\section*{Apparent solubility with saturable traps and its crossover}

\paragraph{Premises.} A solid contains, per unit volume, $N_L$ ordinary interstitial sites, called lattice sites, and $N_T$ traps. Both numbers are fixed, and $N_T<N_L$. Each site holds at most one atom of a dissolved gas, the atoms do not interact, and all sites are in equilibrium at the temperature $T$. An atom in a trap has the same vibrational partition function as an atom on a lattice site, and its energy is lower by the binding energy $E_b>0$, taken as independent of $T$. With $k$ the Boltzmann constant, define
\begin{equation}\label{eq:def}
K=\exp\frac{E_b}{kT}>1,\qquad r=\frac{N_T}{N_L}<1,\qquad A=rK .
\end{equation}
The occupied fraction of the lattice sites is $\theta$, that of the traps $\theta_T$. The contents $c_L=N_L\theta$, $c_T=N_T\theta_T$ and $c=c_L+c_T$ count atoms, not molecules, per unit volume.

\subsection*{1. At the denominator $1-\theta+K\theta$}

\textbf{Problem.} Express the total content through $\theta$, and account for each term in the denominator of the trapped part.

\textbf{Solution.} Let $\mu$ be the chemical potential of a dissolved atom, $\varepsilon$ its energy on a lattice site and $\zeta$ its vibrational partition function. In the grand canonical ensemble an empty site has the weight 1, a filled lattice site the weight
\begin{equation}\label{eq:z}
z=\zeta\exp\frac{\mu-\varepsilon}{kT},
\end{equation}
and a filled trap the weight $Kz$. There are $\binom{M}{j}$ ways to put $j$ atoms into $M$ traps, so the grand partition function of these traps is
\begin{equation}
\Xi=\sum_{j=0}^{M}\binom{M}{j}(Kz)^j=(1+Kz)^M .
\end{equation}
Their mean number of atoms is $z\,\partial\ln\Xi/\partial z=MKz/(1+Kz)$. The same count with $K$ replaced by 1 serves for the lattice sites. Hence
\begin{equation}\label{eq:occ}
\theta=\frac{z}{1+z},\qquad \theta_T=\frac{Kz}{1+Kz}.
\end{equation}

\emph{What $K$ compares.} Eliminating $z$ gives
\begin{equation}\label{eq:odds}
\frac{\theta_T}{1-\theta_T}=K\,\frac{\theta}{1-\theta}.
\end{equation}
Thus $K$ compares the odds of being filled on the two kinds of site. Solving for $\theta_T$ and adding the two contents yields
\begin{equation}\label{eq:c}
c=N_L\theta+N_T\,\frac{K\theta}{1-\theta+K\theta}.
\end{equation}
The terms $1-\theta$ and $K\theta$ are the weights 1 and $Kz$ of the empty and the filled trap, each multiplied by $1-\theta$.

\emph{Which way the content moves.} The derivatives
\begin{equation}\label{eq:mono}
\frac{\partial\theta_T}{\partial\theta}=\frac{K}{(1-\theta+K\theta)^2},\qquad
\frac{\partial\theta_T}{\partial K}=\frac{\theta(1-\theta)}{(1-\theta+K\theta)^2}
\end{equation}
are positive for $0<\theta<1$. The content therefore rises steadily from 0 to $N_L+N_T$ as $\theta$ runs from 0 to 1, and at fixed $\theta$ it rises with $K$.

\subsection*{2. At the word ``apparent''}

\textbf{Problem.} The solid is in equilibrium with a diatomic gas of fugacity $f$ that dissolves as atoms. Take the site energies as independent of the gas pressure. Find the ratio of the total content to $\sqrt{f}$, and say what each straight part of the plot of $c$ against $\sqrt{f}$ determines.

\textbf{Solution.} The fugacity is defined by the chemical potential of a molecule, $\mu_2=\mu_2^\circ(T)+kT\ln(f/p_0)$, where $p_0$ is the standard pressure; for an ideal gas $f$ is the pressure. Equilibrium of the dissociation requires $\mu=\mu_2/2$, and Eq.~\eqref{eq:z} becomes
\begin{equation}\label{eq:gas}
z=s\sqrt{f/p_0},\qquad s=\zeta\exp\frac{\mu_2^\circ/2-\varepsilon}{kT}.
\end{equation}
No trap parameter occurs here. At fixed $f$ and $T$ the traps take nothing from the lattice content: their atoms are supplied by the gas.

For $z\ll1$ the lattice obeys Sieverts' law, $c_L=S_L\sqrt{f/p_0}$, with the lattice solubility $S_L=N_Ls$. Define the apparent solubility by the same relation for the total content, $S_{\mathrm{app}}=c/\sqrt{f/p_0}$. Equation~\eqref{eq:occ} gives
\begin{equation}\label{eq:S}
\frac{S_{\mathrm{app}}}{S_L}=\frac{c}{N_Lz}=\frac{1}{1+z}+\frac{A}{1+Kz}.
\end{equation}
Both terms fall as $z$ grows, so the apparent solubility decreases with fugacity.

\emph{Nearly empty traps.} For $Kz\ll1$,
\begin{equation}\label{eq:low}
S_{\mathrm{app}}\simeq S_L(1+A).
\end{equation}
The square-root law holds here with a larger constant, so observing that law does not establish the absence of traps. This branch depends on the traps through the product $N_TK$ and cannot separate their number from their depth.

\emph{Nearly full traps.} Rearranging Eq.~\eqref{eq:S} gives
\begin{equation}
c=N_Lz+N_T-\frac{N_T}{1+Kz}-\frac{N_Lz^2}{1+z}.
\end{equation}
The last two terms are small against $N_T$ when $Kz\gg1$ and $z^2\ll r$. The plot of $c$ against $\sqrt{f/p_0}$ has the local slope $S_L[(1+z)^{-2}+A(1+Kz)^{-2}]$, which is close to $S_L$ if in addition $(Kz)^2\gg A$. Where all three conditions hold, the plot is a straight line of slope $S_L$ and intercept $N_T$. The two slopes together give $A$, and with the intercept and a known $N_L$ they give $K=AN_L/N_T$.

\subsection*{3. At ``trapped and lattice gas are equal''}

\textbf{Problem.} Find the lattice occupancy $\theta_\times$ at which $c_T=c_L>0$, the condition for it to exist, and the corresponding fugacity.

\textbf{Solution.} Both contents vanish at $\theta=0$. Dividing one by the other removes this trivial equality:
\begin{equation}\label{eq:ratio}
\frac{c_T}{c_L}=\frac{A}{1+(K-1)\theta}.
\end{equation}
Since $K>1$, the ratio decreases strictly, from $A$ at $\theta\to0$ to $A/K=r<1$ at $\theta=1$. It passes through 1 inside this interval if and only if it starts above 1, and then it does so once. Setting the denominator equal to $A$ gives the crossover,
\begin{equation}\label{eq:cross}
\theta_\times=\frac{A-1}{K-1}=\frac{N_T/N_L-1/K}{1-1/K},
\qquad KN_T>N_L .
\end{equation}
Below $\theta_\times$ the traps hold most of the gas, above it the lattice does. For $KN_T\le N_L$ the lattice holds the larger part at every nonzero content.

\emph{The same point in other variables.} The total content there is $c_\times=2N_L\theta_\times$. From $z=\theta/(1-\theta)$ and Eq.~\eqref{eq:gas},
\begin{equation}\label{eq:fx}
z_\times=\frac{r-1/K}{1-r},\qquad f_\times=p_0\left(\frac{z_\times}{s}\right)^2 .
\end{equation}
By Eq.~\eqref{eq:S} the apparent solubility at the crossover is $2S_L(1-\theta_\times)$.

\emph{The condition as a temperature.} The inequality $KN_T>N_L$ is equivalent to
\begin{equation}\label{eq:Tstar}
T<T_*=\frac{E_b}{k\ln(N_L/N_T)}.
\end{equation}
It states that the energy $E_b$ gained in a trap exceeds $kT\ln(N_L/N_T)$, the free-energy cost of confining an atom to the rarer kind of site. As $T$ rises to $T_*$, the crossover moves to zero content.

\subsection*{4. At the short form $N_T/N_L-1/K$}

\textbf{Problem.} Dropping the term $-\theta$ from the denominator in Eq.~\eqref{eq:c} simplifies the crossover. Find the error of this step. Then decide whether the traps are full at the crossover.

\textbf{Solution.} Without that term the condition $c_T=c_L$ reads $1+K\theta=A$, with the root
\begin{equation}\label{eq:short}
\theta_0=\frac{N_T}{N_L}-\frac1K,\qquad
\frac{\theta_\times-\theta_0}{\theta_\times}=\frac1K ,
\end{equation}
where the second relation follows from Eq.~\eqref{eq:cross}. The short form therefore requires $K\gg1$. A small $\theta_\times$ does not suffice: for $K=2$ and $r$ just above $1/2$, the crossover $\theta_\times=2r-1$ is as small as one pleases, while $\theta_0=r-1/2$ is half of it.

\emph{Sparse traps meet the requirement.} If a crossover exists, then $1/K<r$. For $r\ll1$ the relative error of the short form is thus less than $r$ throughout the range in which there is a crossover.

\emph{Crossover and saturation are distinct.} By Eq.~\eqref{eq:occ} the traps are half full at $z=1/K$, that is, at $\theta=1/(K+1)$, whatever their number. At the crossover $N_T\theta_T=N_L\theta_\times$, so
\begin{equation}\label{eq:fill}
\theta_{T\times}=\frac{\theta_\times}{r}=\frac{A-1}{A-r}.
\end{equation}
This exceeds $1/2$ for $A>2-r$. For $A$ just above 1 the crossover occurs with nearly empty traps. For $A\gg1$ it occurs with nearly full ones, and $\theta_\times\simeq r$: the lattice then holds about as many atoms as there are traps.

\subsection*{5. At the bend of the isotherm}

\textbf{Problem.} Assume $r\ll1$ and $z\ll1$. Find the local exponent $n=\partial\ln c/\partial\ln f$ at fixed $T$, its minimum, and its value at the crossover. Decide from the minimum whether a crossover exists.

\textbf{Solution.} Replace $\theta$ by $z$, which changes the lattice term by the factor $1+z$, and put $x=Kz$, which need not be small. Then
\begin{equation}
\frac{c}{N_T}=\frac{x}{A}+\frac{x}{1+x}=\frac{x\,(1+A+x)}{A\,(1+x)}.
\end{equation}
Since $x$ is proportional to $\sqrt f$, the exponent is half the logarithmic derivative with respect to $x$:
\begin{equation}\label{eq:n}
n=\frac12\left[1-\frac{Ax}{(1+x)(1+A+x)}\right].
\end{equation}
It tends to $1/2$ for both small and large $x$. The fraction in the bracket equals $A/[x+(1+A)/x+2+A]$. With $q=\sqrt{1+A}$, this denominator is least at $x=q$, where it equals $(1+q)^2$. Using $A=q^2-1$,
\begin{equation}\label{eq:nmin}
n_{\min}=\frac12\left[1-\frac{q-1}{q+1}\right]=\frac{1}{1+\sqrt{1+A}} .
\end{equation}
The two terms of $c/N_T$ are equal at $x=A-1$, and there Eq.~\eqref{eq:n} gives
\begin{equation}\label{eq:nx}
n_\times=\frac{A+1}{4A}.
\end{equation}

\emph{A bend does not imply a crossover.} The exponent dips below $1/2$ for every $A>0$. A crossover requires $A>1$, which by Eq.~\eqref{eq:nmin} means $n_{\min}<\sqrt2-1$.

\emph{Three landmarks.} Half filling lies at $x=1$, the smallest exponent at $x=q$ and the crossover at $x=A-1$. Because $(A-1)^2-q^2=A(A-3)$, they follow one another in this order for $A>3$.

\subsection*{6. At ``given the content''}

\textbf{Problem.} A sample is sealed with a total content $0<c<N_L+N_T$ and stays in internal equilibrium. Find $\theta$, and the temperature at which the gas is shared equally between traps and lattice.

\textbf{Solution.} Put $y=c/N_L$ and clear the denominator in Eq.~\eqref{eq:c}:
\begin{equation}
(K-1)\theta^2+\beta\theta-y=0,\qquad \beta=1+A-y(K-1).
\end{equation}
The product of the roots is negative, so one root is positive. The left side equals $-y<0$ at $\theta=0$ and $K(1+r-y)>0$ at $\theta=1$, which places that root between 0 and 1:
\begin{equation}\label{eq:inv}
\theta=\frac{2y}{\beta+\sqrt{\beta^2+4(K-1)y}} .
\end{equation}
The trapped share of the gas is $1-\theta/y$.

Equal sharing means $\theta=c/(2N_L)$ and $\theta_T=c/(2N_T)$. Inserting both into Eq.~\eqref{eq:odds} gives $K=(2N_L-c)/(2N_T-c)$, or
\begin{equation}\label{eq:Tx}
T_\times=\frac{E_b}{k\ln\dfrac{2N_L-c}{2N_T-c}},\qquad c<2N_T .
\end{equation}

\emph{The direction of the transfer.} Heating lowers $K$. By Eq.~\eqref{eq:mono}, $\theta$ must then rise to keep $c$ fixed, so the lattice holds the larger part above $T_\times$. The argument of the logarithm exceeds $N_L/N_T$ and tends to it as $c\to0$; hence $T_\times<T_*$, with $T_*$ as the limit of vanishing content. For $c\ge2N_T$ the traps, which hold fewer than $N_T$ atoms per unit volume, have less than half of the gas at every temperature.

\subsection*{7. At ``dislocations act as traps''}

\textbf{Problem.} Obtain $N_L$, $N_T$ and $E_b$ for the following model of hydrogen in cold-worked iron. The host is body-centred cubic with an assumed cube edge $a=0.29$~nm, and hydrogen is assumed to occupy its tetrahedral sites. It is treated as an isotropic elastic medium with the Voigt averages of the constants of iron, $C_{11}=232.2$~GPa, $C_{12}=135.6$~GPa and $C_{44}=117$~GPa (compiled values at $300$~K, listed by Sha 2006). It contains straight, independent edge dislocations of assumed density $\rho=10^{15}$~m$^{-2}$, whose Burgers vector has the length $b$ of half a body diagonal. A hydrogen atom is a centre of dilatation with an assumed relaxation volume $\Omega=3.5$~\AA$^3$. Each length $b$ of line is assumed to carry one trap, at the most favourable position at the distance $b$ from the line, with the energy given by linear elasticity. All other sites count as unperturbed lattice sites.

\textbf{Solution.} Each of the six cube faces carries four tetrahedral sites and is shared by two cells, which makes twelve sites per cell of two host atoms. The density $\rho$ is line length per unit volume. Therefore
\begin{equation}\label{eq:sites}
b=\frac{\sqrt3}{2}\,a,\qquad N_L=\frac{12}{a^3},\qquad N_T=\frac{\rho}{b}.
\end{equation}
This gives $b=0.251$~nm, $N_L=4.92 \times 10^{29}$~m$^{-3}$, $N_T=3.98 \times 10^{24}$~m$^{-3}$ and $r=8.09 \times 10^{-6}$.

\emph{From three constants to two.} The Voigt average is the orientational average of the stiffness tensor, and it preserves the two rotational invariants $C_{iijj}$ and $C_{ijij}$ (summed over repeated indices). Equating their isotropic and cubic forms gives $9B=3C_{11}+6C_{12}$ and $3B+10G=3C_{11}+6C_{44}$ for the bulk modulus $B$ and shear modulus $G$. With Poisson's ratio $\nu$,
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\quad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad \nu=\frac{3B-2G}{2(3B+G)} .
\end{equation}
The values are $B=168$~GPa, $G=89.5$~GPa and $\nu=0.274$.

\emph{The sign of the binding.} Count tension as positive. Use polar coordinates $R,\varphi$ about the line, with the extra half plane at $\varphi=\pi/2$. Volterra's solution for an edge dislocation in an infinite isotropic medium has the normal stresses
\begin{equation}
\sigma_{RR}=\sigma_{\varphi\varphi}=-\frac{Gb\sin\varphi}{2\pi(1-\nu)R},\qquad
\sigma_\parallel=\nu(\sigma_{RR}+\sigma_{\varphi\varphi}),
\end{equation}
the last acting along the line. Their mean is
\begin{equation}
\sigma_m=-\frac{Gb(1+\nu)\sin\varphi}{3\pi(1-\nu)R}.
\end{equation}
A centre of dilatation has the interaction energy $-\sigma_m\Omega$. At $R=b$ this is lowest for $\varphi=-\pi/2$, on the stretched side opposite the extra half plane. The binding energy is its magnitude there:
\begin{equation}\label{eq:Eb}
E_b=\frac{G\Omega\,(1+\nu)}{3\pi(1-\nu)}=0.364\ \mathrm{eV}.
\end{equation}
It is held at this value at all temperatures. Since $a$, $\rho$, $\Omega$ and the placing of the traps are assumed, this energy and the results that follow belong to the model.

\subsection*{8. At the numbers: hydrogen in cold-worked iron}

\textbf{Problem.} Take the model of Problem~7 at $T=300$~K. (a) Locate the crossover and find the limits of its existence. (b) With an assumed $s=3 \times 10^{-9}$ at this temperature for $p_0=0.1$~MPa, follow the apparent solubility from $f=p_0$ to the crossover. (c) A sample is sealed with $c=2 \times 10^{24}$~m$^{-3}$. Find its trapped share, and the temperature at which that share falls to one half at unchanged dislocation density.

\textbf{Solution.} (a) Equations~\eqref{eq:def} and \eqref{eq:Eb} give $K=1.29 \times 10^{6}$ and $A=10.4$. Since $A>1$, a crossover exists, and by Eq.~\eqref{eq:short}
\begin{equation}
\theta_\times\simeq\frac{N_T}{N_L}-\frac1K=8.09 \times 10^{-6}-7.75 \times 10^{-7}=7.32 \times 10^{-6},
\end{equation}
with a relative error of $7.8 \times 10^{-7}$. Leaving out the term $1/K$ would put the crossover too high by $11$\,\%. The total content there is $c_\times=7.20 \times 10^{24}$~m$^{-3}$, or $8.78 \times 10^{-5}$ hydrogen atoms per host atom. By Eq.~\eqref{eq:fill} the traps are $90.4$\,\% full.

\emph{Where the crossover ends.} With Eq.~\eqref{eq:sites}, the condition $KN_T>N_L$ becomes
\begin{equation}
\rho>\rho_*=\frac{bN_L}{K}=9.58 \times 10^{13}\ \mathrm{m}^{-2}.
\end{equation}
An annealed state with an assumed density of $10^{12}$~m$^{-2}$ has $A=0.0104$ and no crossover. For the cold-worked state, Eq.~\eqref{eq:Tstar} gives $T_*=360$~K. Because $T_*$ is proportional to $\Omega$, the crossover at $300$~K also requires a relaxation volume above $\Omega T/T_*=2.92$~\AA$^3$.

(b) Equations~\eqref{eq:occ}, \eqref{eq:gas}, \eqref{eq:S} and \eqref{eq:ratio} give the following values. The last three rows are the landmarks of Problem~5, in the order found there for $A>3$.

\begin{center}
\begin{tabular}{lcccc}
\hline
state & $f$ (MPa) & $\theta_T$ & $c_T/c_L$ & $S_{\mathrm{app}}/S_L$\\
\hline
standard fugacity & $0.1$ & $0.00386$ & $10.4$ & $11.4$\\
raised fugacity & $10$ & $0.0373$ & $10.1$ & $11.1$\\
half filling & $6680$ & $0.500$ & $5.22$ & $6.22$\\
smallest exponent & $7.64 \times 10^{4}$ & $0.772$ & $2.38$ & $3.38$\\
crossover & $5.95 \times 10^{5}$ & $0.904$ & $1$ & $2.00$\\
\hline
\end{tabular}
\end{center}

The entries under $f$ are fugacities and so measure the chemical potential: at the crossover, $\mu$ lies $(kT/2)\ln(f_\times/p_0)=0.202$~eV above its value at $f=p_0$. The exponent of the isotherm falls to $n_{\min}=0.228$ and has recovered to $n_\times=0.274$ at the crossover, by Eqs.~\eqref{eq:nmin} and \eqref{eq:nx}.

\emph{Nearly empty traps can hold most of the gas.} At $f=10$~MPa the traps are $3.7$\,\% full, yet they contain $10.1$ times as much hydrogen as the lattice. The apparent solubility there is close to the limit $11.4\,S_L$ of Eq.~\eqref{eq:low}; at the crossover it has fallen to about $2S_L$.

The apparent solubility $S_{\mathrm{app}}/S_L$ is plotted against the fugacity, together with the trap and lattice terms of Eq.~\eqref{eq:S}, for $T=300$~K, $A=10.4$ and $s=3 \times 10^{-9}$. The lattice term stays close to 1 throughout, so the fall from the limit $1+A$ comes from the filling of the traps. The trap term has dropped to $A/2$ at half filling, $f=6680$~MPa, but meets the lattice term only at the crossover, $f_\times=5.95 \times 10^{5}$~MPa.

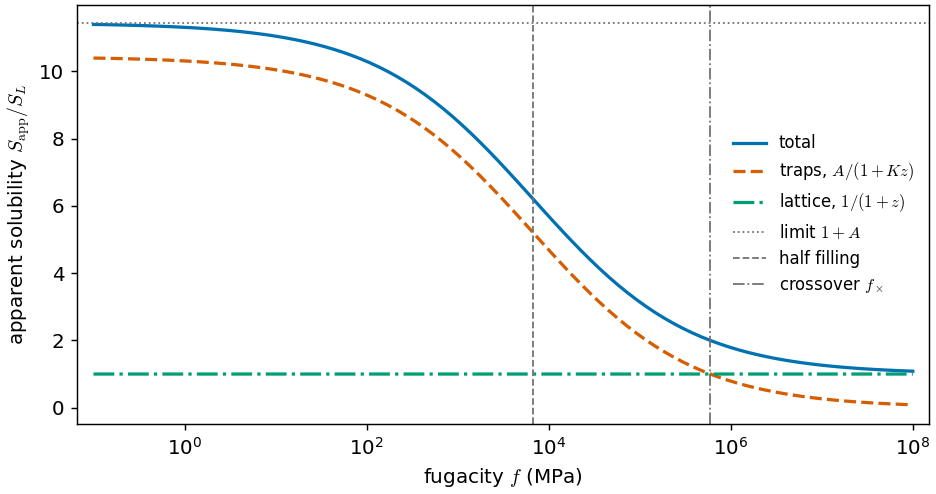

(c) Equation~\eqref{eq:inv} gives $\theta=5.85 \times 10^{-7}$, which is below $\theta_\times$, and a trapped share of $85.6$\,\%. Since $c<2N_T$, Eq.~\eqref{eq:Tx} applies and gives $T_\times=351$~K. The dislocations of the model hold most of the hydrogen in this sample below that temperature, and the lattice holds most of it above. Beyond $T_*=360$~K the lattice holds the larger part whatever the content.